# When unit capture number suffices for the critical terrace width

On a vicinal surface, adatoms either reach a step or meet on the terrace and nucleate an island. The terrace width $L_c$ at which nucleation takes over is often estimated with the capture number $\sigma$ set to 1. The figure compares this choice with a lattice calculation of how two adatoms meet before a step absorbs either of them, and with a logarithmic law for $\sigma$. The model has a square lattice, perfectly absorbing steps, no desorption, and stable, immobile dimers.

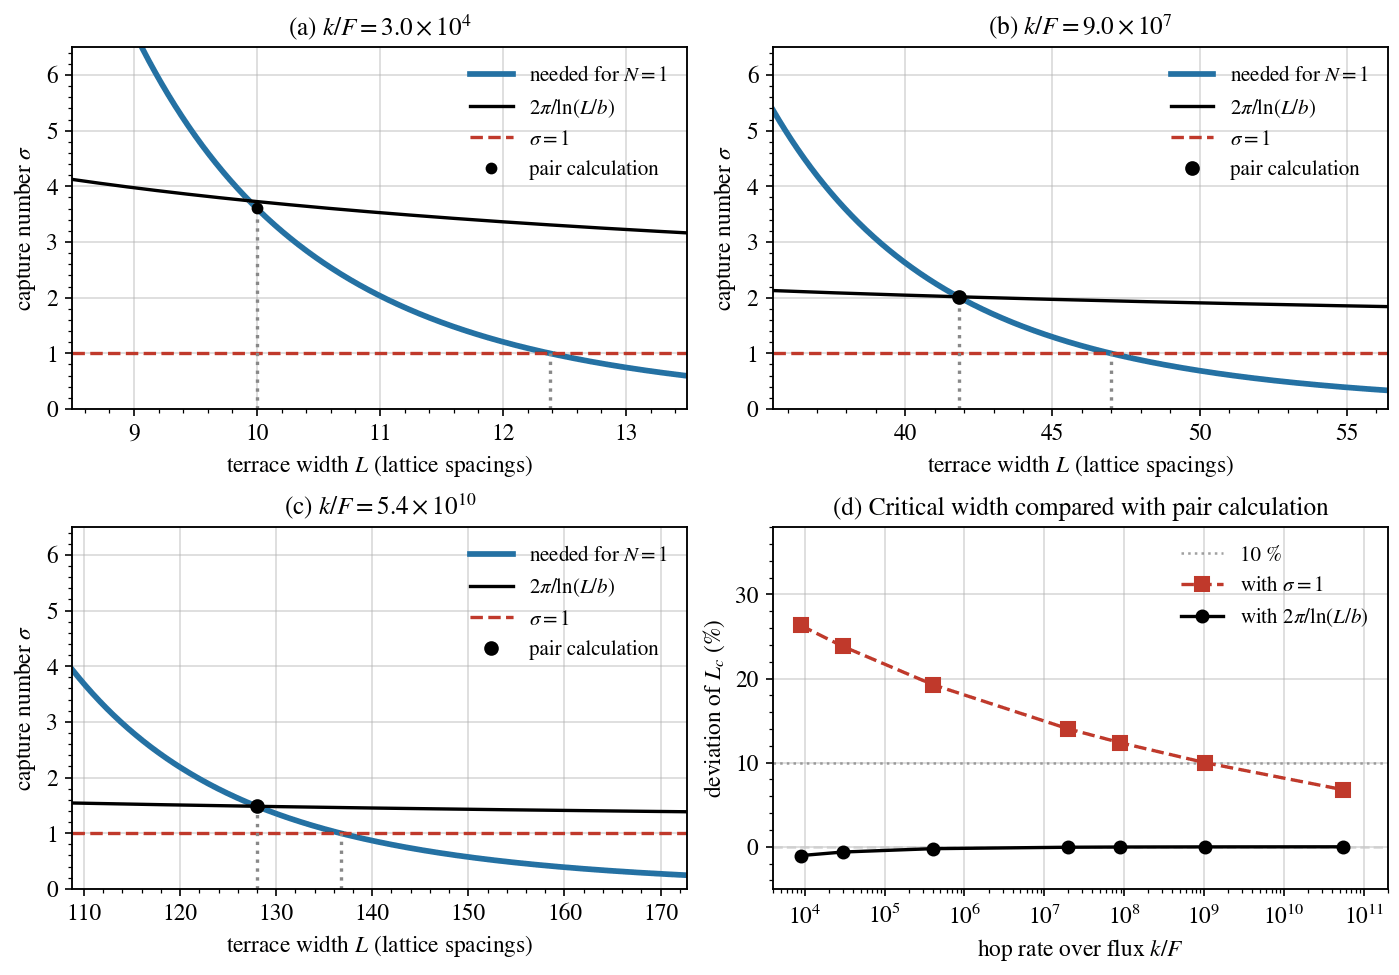

**Setting.** Let $F$ be the flux per site, $k$ the hop rate in each direction, and $K=k/F$. Widths are in lattice spacings. Between absorbing steps the adatom density is parabolic, and integrating the dimer rate, proportional to its square, over an $L\times L$ patch and one layer time gives

$$N=\frac{\sigma(L)\,L^6}{120K}$$

dimers. The critical width satisfies $N=1$. The simple estimate is $L_1=(120K)^{1/6}$.

**Claim.** The relative error of $L_1$ depends only on the capture number at the true critical width:

$$\delta=\frac{L_1}{L_c}-1=\sigma(L_c)^{1/6}-1 .$$

**Proof.** By definition, $L_1^6=120K$, while $N=1$ gives $120K=\sigma(L_c)L_c^6$. Divide by $L_c^6$ and take the sixth root. $\square$

Hence $|\delta|\le 0.1$ exactly when

$$0.9^6\le\sigma(L_c)\le1.1^6,\qquad\text{or}\qquad 0.53\le\sigma(L_c)\le1.77 .$$

A tolerance of 10% is reasonable here, because the threshold $N=1$ is itself a convention: doubling it at fixed $\sigma$ moves the width by 12%.

**Test on single surfaces.** In panels (a) to (c), the height of the black dot is $\sigma(L_c)$. Following the blue curve from the dot down to the red dashed line leads from $L_c$ to $L_1$. In (b) the dot is at about 2.0, so the claim predicts $2.0^{1/6}-1\approx12\%$. The feet of the two dotted lines, near 41.8 and 47.0, give the same error. Of the three dots, only the one in (c) lies below 1.77. The sixth root of its height, minus one, should reproduce the last red square in (d).

**The range.** To turn the bound on $\sigma$ into one on $K$, use the logarithmic law $\sigma=2\pi/\ln(L/b)$ with $b=1.85$. The upper bound then gives

$$L_c\ge b\,e^{2\pi/1.77}\approx64,\qquad K\ge\frac{(1.1\times64)^6}{120}\approx1.0\times10^9 .$$

In (d), this is where the red squares meet the 10% line. Within the calculated range, unit capture number is therefore good to 10% from $k/F\approx10^9$ to the last point at $5.4\times10^{10}$. It overestimates the critical width throughout.

For smaller $k/F$, the logarithmic law is the better short formula. Its black points in (d) stay within about 1% of the pair calculation down to $k/F\approx9\times10^3$. The rightmost point agrees by construction, since $b$ was fixed there; the other six are tests. Panel (a) shows why the law survives on narrow terraces: the dot lies visibly below the black curve, but the steep blue curve turns that vertical discrepancy into a much smaller relative shift in width.

**Beyond the last point.** The falling red sequence does not signal convergence to $\sigma=1$. If the logarithmic law continues to hold, $\sigma$ passes through 1 at

$$L_c=b\,e^{2\pi}\approx990,\qquad K=\frac{L_c^6}{120}\approx8\times10^{15},$$

and then keeps falling. The simple estimate would be exact at that one width and too small beyond it. Its improvement across (d) is the approach to a crossing, while the logarithmic law is the actual wide-terrace asymptote.